Covariant photon propagator from Coulomb-gauge quantisation

Quantising the electromagnetic field in Coulomb gauge gives two kinds of interaction between charges: exchange of transverse photons and an instantaneous Coulomb energy. Together they act in tree amplitudes like the single propagator −i g_μν/(k² + i0). This page derives that statement and evaluates it for one-photon exchange between the electron and positron of positronium.

1. Premises and conventions

• Units ħ = c = 1 and Heaviside–Lorentz charges, so e² = 4πα. The electron has charge −e and mass m.
• Metric g = diag(1, −1, −1, −1). Bold letters are three-vectors; k·x = k⁰t − 𝐤·𝐱 and k² = (k⁰)² − |𝐤|². Latin indices run over 1, 2, 3.
• The Lagrangian density is

  ℒ = ψ̄(iγ^μ∂_μ − m)ψ − ¼F_μν F^μν − j_μA^μ,  j^μ = (ρ, 𝐣) = −e ψ̄γ^μψ.

• The gauge is ∇·𝐀 = 0, and the fields fall off fast enough at infinity to drop surface terms.
• Amplitudes are tree amplitudes: no closed loops, external particles on shell, internal fermions off shell, and every internal photon with k² ≠ 0 and 𝐤 ≠ 0.

A propagator in position space is D(x) = ∫d⁴k/(2π)⁴ e^(−ik·x) D(k).

2. The Coulomb-gauge Hamiltonian

The electric field is 𝐄 = −∇A⁰ − ∂_t𝐀. Since ∇·𝐀 = 0, Gauss's law ∇·𝐄 = ρ becomes −∇²A⁰ = ρ, with the solution

  A⁰(t,𝐱) = ∫d³y ρ(t,𝐲)/(4π|𝐱−𝐲|).

A⁰ is therefore fixed by the charge density at the same time and is not an independent degree of freedom.

Insert this into the Lagrangian. In ½∫𝐄² the cross term ∫∇A⁰·∂_t𝐀 vanishes after integration by parts, because ∇·∂_t𝐀 = 0. The A⁰ part gives ½∫|∇A⁰|² = ½∫ρA⁰. Combined with −∫ρA⁰ from the coupling, this leaves −½∫ρA⁰. The field and interaction terms are thus

  L = ½∫d³x [(∂_t𝐀)² − (∇×𝐀)²] + ∫d³x 𝐣·𝐀 − ½∫d³x ρA⁰.

The last two terms contain no time derivative, so they enter the Hamiltonian with reversed sign:

  H_I = −∫d³x 𝐣·𝐀 + ½∫d³x d³y ρ(t,𝐱)ρ(t,𝐲)/(4π|𝐱−𝐲|).

3. The transverse propagator

In the interaction picture 𝐀 is a free transverse field. With ω = |𝐤| and two polarisation vectors orthogonal to 𝐤,

  𝐀(x) = ∫d³k/[(2π)³2ω] Σ_λ [𝛆_λ(𝐤) a_λ(𝐤) e^(−ik·x) + h.c.],  k⁰ = ω,
  [a_λ(𝐤), a_λ′†(𝐤′)] = (2π)³ 2ω δ_λλ′ δ³(𝐤−𝐤′).

The two polarisation vectors and 𝐤/|𝐤| form a complete orthonormal set, hence

  Σ_λ ε_i ε_j* = P_ij,  P_ij = δ_ij − k_i k_j/|𝐤|².

In the time-ordered vacuum expectation value, annihilation and creation operators leave one commutator. Because P_ij is even in 𝐤, both time orders combine into

  ⟨0|T A^i(x) A^j(0)|0⟩ = ∫d³k/(2π)³ P_ij e^(i𝐤·𝐱) e^(−iω|t|)/(2ω).

The time factor has the representation

  e^(−iω|t|)/(2ω) = ∫dk⁰/(2π) · i e^(−ik⁰t)/[(k⁰)² − ω² + i0].

For t > 0 close the contour in the lower half-plane. It encloses the pole at k⁰ = ω − i0 clockwise, and −2πi times the residue is e^(−iωt)/(2ω). For t < 0 the substitution k⁰ → −k⁰ reduces the integral to the first case; continuity covers t = 0. Therefore

  D_ij(k) = i P_ij/(k² + i0).

4. The Coulomb term as a propagator

The perturbation series is S = T exp(−i∫dt H_I). The transverse coupling contributes the factor exp(i∫d⁴x 𝐣·𝐀). By Wick's theorem, contracting its photon fields in pairs produces

  exp[−½∫d⁴x d⁴y j^i(x) D_ij(x−y) j^j(y)],

where the minus sign is i². The Coulomb energy contributes

  exp[−(i/2)∫d⁴x d⁴y ρ(x) δ(x⁰−y⁰)/(4π|𝐱−𝐲|) ρ(y)].

This has the same form, with D_00(x) = i δ(t)/(4π|𝐱|). To find its transform, do the angular integral first:

  ∫d³k/(2π)³ e^(i𝐤·𝐱)/|𝐤|² = 1/(2π²) ∫₀^∞ d|𝐤| sin(|𝐤||𝐱|)/(|𝐤||𝐱|) = 1/(4π|𝐱|).

The delta function in time transforms to 1, so D_00(k) = i/|𝐤|². Both contributions now form one quadratic expression,

  −½∫d⁴x d⁴y j^μ(x) D^C_μν(x−y) j^ν(y),

with

  D^C_00 = i/|𝐤|²,  D^C_0i = D^C_i0 = 0,  D^C_ij = i P_ij/(k² + i0).

All this stands inside the time ordering of the fermion fields.

5. Separating the covariant part

Let η_μ = (1, 0, 0, 0) and define

  a_μ = (½k_μ − k⁰η_μ)/|𝐤|².

The claim is

  D^C_μν = −i/(k² + i0) · [g_μν + k_μ a_ν + a_μ k_ν].  (A)

Check it component by component. The added terms equal

  k_μa_ν + a_μk_ν = [k_μk_ν − k⁰(k_μη_ν + η_μk_ν)]/|𝐤|².

• 00: the bracket in (A) is 1 − (k⁰)²/|𝐤|² = −k²/|𝐤|². Multiplication by −i/k² gives i/|𝐤|².
• 0i: the added terms are (k⁰k_i − k⁰k_i)/|𝐤|² = 0, and g_0i = 0.
• ij: the bracket is −δ_ij + k_ik_j/|𝐤|² = −P_ij. Multiplication by −i/(k² + i0) gives iP_ij/(k² + i0).

In the 00 component i0 may be set to zero because k² ≠ 0. Each term beyond g_μν carries a factor k_μ or k_ν, that is, the photon momentum contracted with the current at one end of the photon line.

6. Why the momentum terms drop out

One vertex on the line. For an electron scattered from p to p′ with k = p′ − p,

  ū(p′) k̸ u(p) = ū(p′)[(p̸′ − m) − (p̸ − m)]u(p) = 0

by the Dirac equation, where k̸ = γ^μk_μ. This is current conservation in momentum space. An external positron of momentum q is covered by replacing u(p) with v(q) and p with −q, since (−q̸ − m)v(q) = 0; the same replacement applies at the outgoing end of the line.

Several vertices on the line. Let the line have n ≥ 1 other vertices Γ₁, …, Γ_n that feed in momenta l₁, …, l_n. Put S(p) = (p̸ − m)⁻¹, p₀ = p and p_r = p + l₁ + … + l_r, so that p′ = p_n + k. The photon end k̸ can sit in any of n + 1 slots, and the amplitude contains the sum over them. Common factors of i and e are omitted.

Let T_r be the chain without k̸ in which k enters together with l_r: propagators after vertex r carry momenta shifted by k, and those before it do not.

• Slot between vertices r and r + 1. Writing k̸ = (p̸_r + k̸ − m) − (p̸_r − m) gives

  S(p_r + k) k̸ S(p_r) = S(p_r) − S(p_r + k),

 so this slot contributes T_(r+1) − T_r.

• Slot before vertex 1. Since (p̸ − m)u(p) = 0, S(p + k)k̸u(p) = u(p), and the slot contributes T₁.

• Slot after vertex n. Since ū(p′)(p̸′ − m) = 0, ū(p′)k̸S(p_n) = −ū(p′), and the slot contributes −T_n.

The sum telescopes:

  T₁ + Σ_(r=1)^(n−1) (T_(r+1) − T_r) − T_n = 0.

In a tree diagram an internal photon joins two different fermion lines, because a photon with both ends on one line would close a loop. Moving one end along its own line leaves the rest of the diagram and its momenta unchanged. The term k_μa_ν therefore cancels in the sum over slots on the first line, and a_μk_ν cancels on the second. Replacing the internal photons one after another gives, in every tree amplitude,

  D^C_μν(k) → D_μν(k) = −i g_μν/(k² + i0).  (B)

7. The resulting tree rules

The factors for iM, with S = 1 + i(2π)⁴δ⁴(P_f − P_i)M, are:

• internal photon: −i g_μν/(k² + i0);
• internal electron: i(p̸ + m)/(p² − m² + i0), the propagator of the free Dirac field;
• vertex: +ieγ^μ, from −i j_μA^μ with electron charge −e;
• external fermions: u, ū, v, v̄; external photons: ε_μ when absorbed and ε_μ* when emitted, with ε^μ = (0, 𝛆);
• momentum conservation at each vertex, and the relative signs from reordering fermion fields.

8. Illustration: one-photon exchange in positronium

Consider the exchange diagram e⁻(p) e⁺(q) → e⁻(p′) e⁺(q′) with on-shell constituents. In the centre-of-mass frame each has momentum p_B = mα/2, the inverse Bohr radius for the reduced mass m/2. The electron turns from the x direction to the z direction, and the positron moves oppositely. With k = p − p′,

  k^μ = (0, p_B, 0, −p_B),  k² = −2p_B².

Define the number currents J_e^μ = ū(p′)γ^μu(p) and J_p^μ = v̄(q)γ^μv(q′). The corresponding charge currents are −eJ_e and +eJ_p. Use the Dirac representation with

  u = (√(E+m) χ, 𝛔·𝐩χ/√(E+m)),  v = (𝛔·𝐪χ/√(E+m), √(E+m) χ),  χ = (1, 0),

each taken at its own momentum. With N = E + m and E² = m² + p_B², multiplication gives

  J_e^μ = (N, p_B, −ip_B, p_B),
  J_p^μ = (N, −p_B, −ip_B, −p_B).

Both satisfy k_μJ^μ = 0. Rule (B) yields

  M = −e² J_e·J_p/k² = e²(N² + 3p_B²)/(2p_B²) = 13777.

In this frame k⁰ = 0. The Coulomb part is e²N²/(2p_B²) and the transverse part is 3e²/2. The transverse part is a fraction 9.98 × 10⁻⁶ of M.

Now view the same collision from a frame in which the pair moves along z with speed β = 0.6, and set γ = 1/√(1 − β²). The spinors are carried along by the boost, so the currents and k transform as four-vectors and M is unchanged. The boosted quantities include

  k⁰ = −γβp_B,  |𝐤|² = (1 + γ²)p_B²,
  J_e⁰J_p⁰ = γ²(N² − β²p_B²),
  𝐉_e·𝐉_p = γ²(β²N² − p_B²) − 2p_B².

Current conservation gives 𝐤·𝐉 = k⁰J⁰ for each current. Inserting this into D^C gives the Coulomb and transverse parts

  M_C = e² J_e⁰J_p⁰/|𝐤|² = e²γ²(N² − β²p_B²)/[(1 + γ²)p_B²],

  M_T = −e²/(2p_B²) · [γ²(β²N² − p_B²) − 2p_B² − γ⁴β²(N² − β²p_B²)/(1 + γ²)].

Their values are:

  Coulomb part M_C:     121.95 % of M
  transverse part M_T:  -21.95 % of M
  sum M_C + M_T:        100.00 % of M

In the moving frame the Coulomb part alone exceeds the full amplitude, and the transverse part has the opposite sign. The division between them depends on the frame; their sum is the invariant amplitude given by −i g_μν/(k² + i0).

The Coulomb part grows steadily with the speed β of the pair, while the transverse part becomes more negative by the same amount and the sum stays constant. The curves give both parts and their sum as percentages of M for the same collision, with the centre-of-mass momentum fixed at p_B = mα/2. The vertical line marks the frame with β = 0.6.

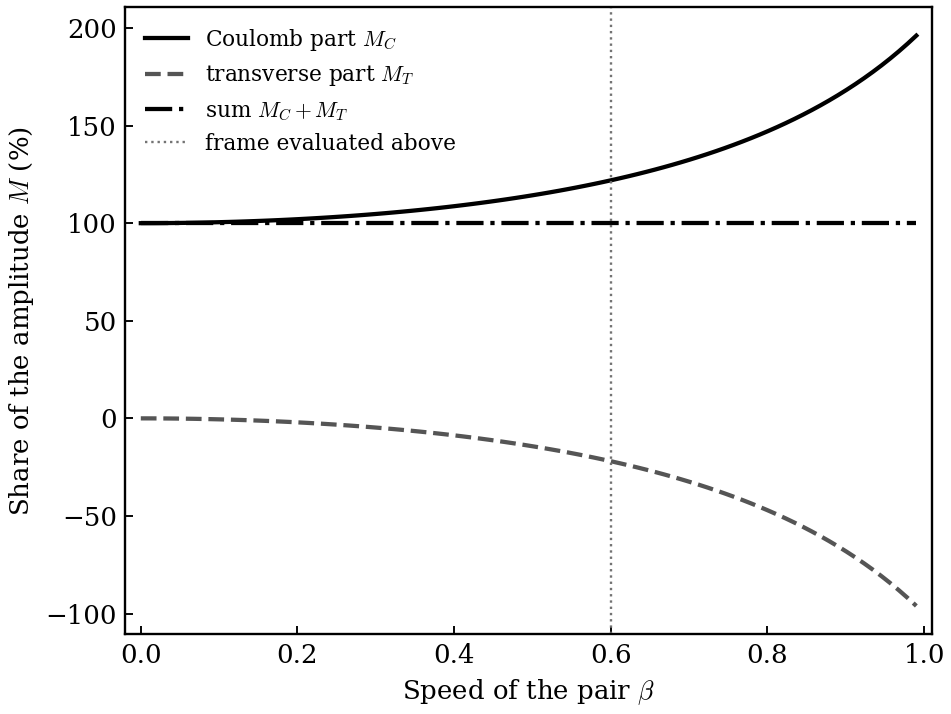

